## Kirk current density of a punched-through collector

### Model, signs and result

The collector layer of an n-p-n transistor occupies $0<x<W$. The p-type base ends at $x=0$, and the heavily doped n-type subcollector begins at $x=W$. The layer has permittivity $\varepsilon$ and a uniform density $N_D$ of ionised donors. Electrons leave the base and cross the layer in the $+x$ direction. The symbol $J>0$ denotes the magnitude of their current density, and $q>0$ is the elementary charge.

The electrostatic potential is $\phi(0)=0$ and $\phi(W)=V$ with $V>0$. Here $V$ is the total junction voltage: the reverse bias between base and subcollector plus the built-in potential difference, without resistive drops in the neutral regions. The electric field then points on average towards the base. It is convenient to use

$$F(x)=\frac{d\phi}{dx}=-E_x(x), \tag{1}$$

which is positive where the field pushes electrons towards the subcollector.

Four premises define the model:

1. All quantities depend on $x$ alone, and the whole voltage $V$ falls across the layer.
2. Electrons move at the saturated velocity $v_s$ at every point of the layer. Diffusion, generation and recombination in the layer are left out.
3. Up to the current sought, the layer contains no holes.
4. The collector is punched through at zero current, which means that the donors are depleted over the full width $W$.

The fourth premise sets a lower limit for $V$. In a depleted layer without current, $F$ falls linearly from the base to the subcollector with slope $-qN_D/\varepsilon$. If it just reaches zero at $x=W$, the area under the triangle is the punch-through voltage

$$V_P=\frac{qN_DW^2}{2\varepsilon}. \tag{2}$$

Punch-through at zero current therefore requires $V>V_P$.

The Kirk current density $J_K$ is the current density at which the field at the base edge vanishes, $F(0)=0$. The result is

$$J_K=qv_s\left(N_D+\frac{2\varepsilon V}{qW^2}\right). \tag{3}$$

With $J_0=qv_sN_D$, the current density at which the electrons just compensate the donors, the same result reads

$$J_K=J_0\left(1+\frac{V}{V_P}\right). \tag{4}$$

Since $V>V_P$, a punched-through collector has $J_K>2J_0$.

### First derivation: the field profile from Gauss's law

**Charge density.** In the steady state the electron current is the same at each $x$. With the velocity fixed at $v_s$, the electron density is uniform:

$$n=\frac{J}{qv_s}. \tag{5}$$

The space charge density is $\rho=q(N_D-n)=qN_D-J/v_s$.

**Field.** Gauss's law is $dE_x/dx=\rho/\varepsilon$. With the sign convention (1) it becomes

$$\frac{dF}{dx}=-\frac{\rho}{\varepsilon}=\frac{1}{\varepsilon}\left(\frac{J}{v_s}-qN_D\right). \tag{6}$$

The right-hand side does not depend on $x$, so the profile is a straight line:

$$F(x)=F(0)+\frac{x}{\varepsilon}\left(\frac{J}{v_s}-qN_D\right). \tag{7}$$

For $J<J_0$ the field is largest at the base edge. At $J=J_0$ it is uniform. For $J>J_0$ it is largest at the subcollector.

**Voltage.** The integral of $F$ over the layer must equal $V$:

$$V=F(0)\,W+\frac{W^2}{2\varepsilon}\left(\frac{J}{v_s}-qN_D\right). \tag{8}$$

Solving for the field at the base edge gives

$$F(0)=\frac{V}{W}-\frac{W}{2\varepsilon}\left(\frac{J}{v_s}-qN_D\right). \tag{9}$$

At fixed voltage, $F(0)$ falls linearly as the current rises.

**Zero of the edge field.** Setting $F(0)=0$ in (9) yields

$$\frac{J_K}{v_s}-qN_D=\frac{2\varepsilon V}{W^2}, \tag{10}$$

and multiplication by $v_s$ gives (3). The factor of two comes from the triangular profile: at $J_K$ the field rises from zero to twice its mean value $V/W$.

**No earlier zero.** The premise of a fully depleted layer must hold from $J=0$ up to $J_K$. Equations (9) and (3) combine to

$$F(0)=\frac{W}{2\varepsilon v_s}(J_K-J), \tag{11}$$

which is positive for $J<J_K$. At the other end, (7), (9) and (2) give

$$F(W)=\frac{V-V_P}{W}+\frac{JW}{2\varepsilon v_s}, \tag{12}$$

which is positive for every $J\ge0$ when $V>V_P$. A linear function that is positive at both ends is positive between them. The first zero of the field, as $J$ rises from zero, therefore appears at the base edge and at $J=J_K$. This completes the first derivation.

### Second derivation: charge induced on the base edge by electrons in transit

This route does not construct a field profile or an electron density. It follows single electrons and asks how much charge each of them induces at the base edge.

**Edge charge.** The charge on the base side of the junction is represented by a sheet of density $\sigma_0$ at $x=0$, and the charge on the subcollector side by a sheet $\sigma_W$ at $x=W$. The field vanishes in the neutral regions outside. The field just inside the layer is then $E_x(0)=\sigma_0/\varepsilon$, so that

$$F(0)=-\frac{\sigma_0}{\varepsilon}. \tag{13}$$

The condition for the Kirk current is thus $\sigma_0=0$.

**Reciprocity.** Green's reciprocation theorem compares two electrostatic states of the same linear dielectric between the same equipotential planes. The sum of the charges of the first state, each multiplied by the potential of the second state at its place, equals the same sum with the states exchanged.

- The first state is the collector itself. It has sheets $\sigma_0$ at potential 0 and $\sigma_W$ at potential $V$, with charge $\rho(x)$ between them.
- The second state is the empty layer with potential $U$ at $x=0$ and potential 0 at $x=W$. Its potential is $U(1-x/W)$. Its sheet charges are $+\varepsilon U/W$ at $x=0$ and $-\varepsilon U/W$ at $x=W$.

The theorem gives, per unit area,

$$\sigma_0U+\int_0^W\rho(x)\,U\left(1-\frac{x}{W}\right)dx=-\frac{\varepsilon U}{W}\,V. \tag{14}$$

Division by $U$ leads to

$$\sigma_0=-\frac{\varepsilon V}{W}-\int_0^W\rho(x)\left(1-\frac{x}{W}\right)dx. \tag{15}$$

A charge $Q$ at depth $x$ therefore adds $-Q(1-x/W)$ to the charge on the base edge. Its influence is full at the base and zero at the subcollector. The voltage adds $-\varepsilon V/W$, the charge of a plate capacitor.

**Donors.** Each ionised donor carries $+q$. Together the donors contribute

$$-qN_D\int_0^W\left(1-\frac{x}{W}\right)dx=-\frac{qN_DW}{2}. \tag{16}$$

**Electrons.** Electrons enter at the rate $J/q$ per unit area. An electron that entered a time $t$ ago is at $x=v_st$, and it leaves after the transit time $\tau=W/v_s$. While in the layer it contributes $+q(1-v_st/W)$. For a stationary stream the mean contribution is the entry rate times the time integral for one electron:

$$\frac{J}{q}\int_0^{\tau}q\left(1-\frac{v_st}{W}\right)dt=\frac{J\tau}{2}. \tag{17}$$

The charge in transit is $J\tau$ in magnitude. Half of it is mirrored at the base edge.

**Balance.** The three contributions add up to

$$\sigma_0=-\frac{\varepsilon V}{W}-\frac{qN_DW}{2}+\frac{J\tau}{2}. \tag{18}$$

At small current $\sigma_0$ is negative; this is the charge of ionised acceptors in the depleted edge of the base. The current reduces its magnitude at the rate $\tau/2$. It is used up when

$$J_K=\frac{2}{\tau}\left(\frac{\varepsilon V}{W}+\frac{qN_DW}{2}\right)=v_s\left(\frac{2\varepsilon V}{W^2}+qN_D\right), \tag{19}$$

which is (3). This completes the second derivation. In this picture the factor of two is the inverse of the mean influence of an electron during its transit.

### Widening of the base above the Kirk current

If the layer remained free of holes for $J>J_K$, equation (11) would give $F(0)<0$. A field of that sign drives holes from the base into the layer, so the third premise no longer holds. It is replaced by the following one: in a region $0<x<w$ the holes neutralise the charge of electrons and donors, and the field there is set to zero. The rest, of width $L=W-w$, stays free of holes, carries the full voltage $V$ and has saturated electrons.

The first method, applied to this remaining part with zero field at $x=w$, gives

$$V=\frac{L^2}{2\varepsilon}\left(\frac{J}{v_s}-qN_D\right). \tag{20}$$

The second method, with planes at $w$ and $W$ and transit time $L/v_s$, requires

$$0=-\frac{\varepsilon V}{L}-\frac{qN_DL}{2}+\frac{JL}{2v_s}, \tag{21}$$

which is the same condition. From (3), $J_K-J_0=2\varepsilon v_sV/W^2$. The width of the neutral region is therefore

$$w=W\left(1-\sqrt{\frac{J_K-J_0}{J-J_0}}\right),\qquad J\ge J_K. \tag{22}$$

It starts from zero at $J_K$ and grows with $J$: the neutral base extends into the collector. Its initial slope is

$$\left.\frac{dw}{dJ}\right|_{J_K}=\frac{W}{2(J_K-J_0)}=\frac{W^3}{4\varepsilon v_sV}. \tag{23}$$

The field at the subcollector is twice the mean field $V/L$ and rises as the remaining part shrinks.

### A model 4H-SiC transistor at elevated temperature

Consider a model transistor of the 4H-SiC type at 500 K with $W=$ 10 µm, $N_D=$ 4 × 10¹⁵ cm⁻³ and $V=$ 500 V. The relative permittivity along the current is assumed to be 10. The saturated velocity is assumed to be 1.5 × 10⁷ cm/s at this temperature, reduced from an assumed 2 × 10⁷ cm/s at 300 K. The numbers below belong to this model.

The punch-through voltage (2) is 362 V, which is below $V$, so the layer is depleted at zero current. The compensation current density is $J_0=$ 9610 A/cm², and (3) gives

$$J_K=qv_s\left(N_D+\frac{2\varepsilon V}{qW^2}\right)$$

with the value 2.29 × 10⁴ A/cm².

In the second picture, the edge charge at zero current has the magnitude 7.63 × 10⁻⁷ C/cm², and the transit time is 66.7 ps. Twice their quotient is again the Kirk current density.

The current density $J$ takes the values $0$, $J_0$, $J_K$ and $3J_K/2$ in the plotted field profiles $F(x)$, with $V=$ 500 V, $W=$ 10 µm, $N_D=$ 4 × 10¹⁵ cm⁻³, $v_s=$ 1.5 × 10⁷ cm/s and a relative permittivity of 10 held fixed. Up to $J_K$ the straight profile turns about its midpoint, until the field at the base edge reaches zero. At $3J_K/2$ a field-free region of width 2.67 µm lies next to the base, and the field rises more steeply across the rest of the layer.

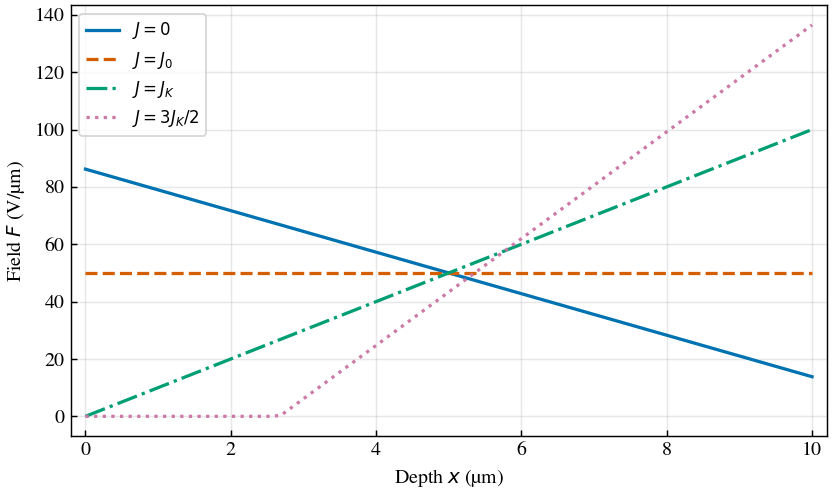

The following table uses (11) and (12) up to $J_K$, and (22) with $F(W)$ equal to twice the mean field $V/L$ above it.

| $J$ | $J$ in A/cm² | $F(0)$ in V/µm | $F(W)$ in V/µm | $w$ in µm |
|---|---|---|---|---|
| $0$ | 0 | 86.2 | 13.8 | 0 |
| $J_0$ | 9610 | 50 | 50 | 0 |
| $J_K$ | 2.29 × 10⁴ | 0 | 100 | 0 |
| $5J_K/4$ | 2.86 × 10⁴ | 0 | 120 | 1.64 |
| $3J_K/2$ | 3.43 × 10⁴ | 0 | 136 | 2.67 |

**Effect of the reduced velocity.** Let $N_D$, $V$, $W$ and $\varepsilon$ be the same at both temperatures. Then $J_K$ is proportional to $v_s$. At the reference velocity it is 3.05 × 10⁴ A/cm², and the reduction multiplies it by 0.750. Each slower electron spends more time in the layer, so a smaller current suffices to cancel the edge charge.

A higher voltage can restore the former value. Let $r$ be the ratio of the reference velocity to the reduced one. According to (4), the required voltage $V'$ satisfies $1+V'/V_P=r(1+V/V_P)$, hence

$$V'=rV+(r-1)V_P. \tag{24}$$

For the model collector this is 787 V. The field at the subcollector at the restored Kirk current is then twice the mean field $V'/W$, or 157 V/µm. The statement presupposes that no carriers are generated by impact ionisation at this field.

### What each route assumes

**Common premises.** Both routes use the electrostatics of a linear dielectric in one dimension, a fixed voltage $V$ across the layer, ionised donors of known density, no holes up to $J_K$, and no generation or recombination in the layer. Both also assign the velocity $v_s$ to electrons at the base edge, where the field vanishes at $J_K$.

**The first route** assumes a steady state in which the current density is the same at each $x$, so that the velocity determines the local electron density through (5). It needs the charge density at each point, and in return it supplies the field everywhere. This is what proves, through (11) and (12), that no zero of the field appears elsewhere at a smaller current.

**The second route** assumes that the base and subcollector edges act as equipotential planes, that electrons enter as a stationary stream, and that each one crosses with a known motion $x(t)$. It needs no local electron density, but it yields the edge field alone. The positivity of the field inside the layer must be supplied separately.

The influence $1-x/W$ shows how the second route extends to a doping profile $N_D(x)$. The donor term in (18) becomes an integral, and

$$J_K=\frac{2v_s}{W}\left[\frac{\varepsilon V}{W}+q\int_0^WN_D(x)\left(1-\frac{x}{W}\right)dx\right], \tag{25}$$

provided that $F$ stays positive inside the layer up to this current. For the linear profile $N_D(x)=\bar N[1+\gamma(2x/W-1)]$ with $|\gamma|\le1$, the bracket (25) gives

$$J_K=v_s\left[\frac{2\varepsilon V}{W^2}+q\bar N\left(1-\frac{\gamma}{3}\right)\right]. \tag{26}$$

At equal mean doping $\bar N$, donors placed towards the base ($\gamma<0$) raise the Kirk current.

**Weight of the velocity premise.** The first route can be repeated with a velocity that vanishes with the field. Take the model law

$$v(F)=\frac{v_sF}{F+F_c}, \tag{27}$$

with drift as the sole transport mechanism. Define the dimensionless quantities $u=x/W$, $f=FW/V$, $j=JW^2/(\varepsilon v_sV)$, $d=2V_P/V$ and $g=F_cW/V$. Gauss's law becomes

$$\frac{df}{du}=a+\frac{b}{f},\qquad a=j-d,\quad b=gj. \tag{28}$$

At the Kirk current $f(0)=0$. Let $f_m=f(1)$. Since $du=f\,df/(af+b)$, the conditions of full width and full voltage are

$$\int_0^{f_m}\frac{f\,df}{af+b}=1,\qquad\int_0^{f_m}\frac{f^2\,df}{af+b}=1. \tag{29}$$

Adding $b$ times the first to $a$ times the second gives $f_m^2/2=a+b$. For $a>0$ the first integral then yields

$$\frac{f_m}{a}-\frac{b}{a^2}\ln\left(1+\frac{af_m}{b}\right)=1,\qquad f_m=\sqrt{2(a+b)}. \tag{30}$$

For $g\to0$ this reduces to $f_m=a=2$, hence $j=d+2$, which is (3) in dimensionless form.

With an assumed $F_c=$ 5 × 10⁴ V/cm, the root of (30) corresponds to 1.83 × 10⁴ A/cm². This is 0.798 times the value from (3). The sign of the change follows from (28): at a given current, slow electrons near the base add negative charge and make the field rise faster, so the voltage $V$ is reached at a smaller current.

The second route confirms this value once $v(x)$ is known. An electron spends the time $dx/v$ in the interval $dx$, and the balance of edge charge reads

$$J_K\int_0^W\frac{1-x/W}{v(x)}\,dx=\frac{\varepsilon V}{W}+\frac{qN_DW}{2}. \tag{31}$$

Inserting the velocity obtained from (27) and (28) satisfies (31) at the root of (30). The integral also shows where the premise of saturation matters: the influence $1-x/W$ is greatest at the base edge, where the velocity (27) is smallest. Equation (3) is the result for $v(x)=v_s$ throughout the layer.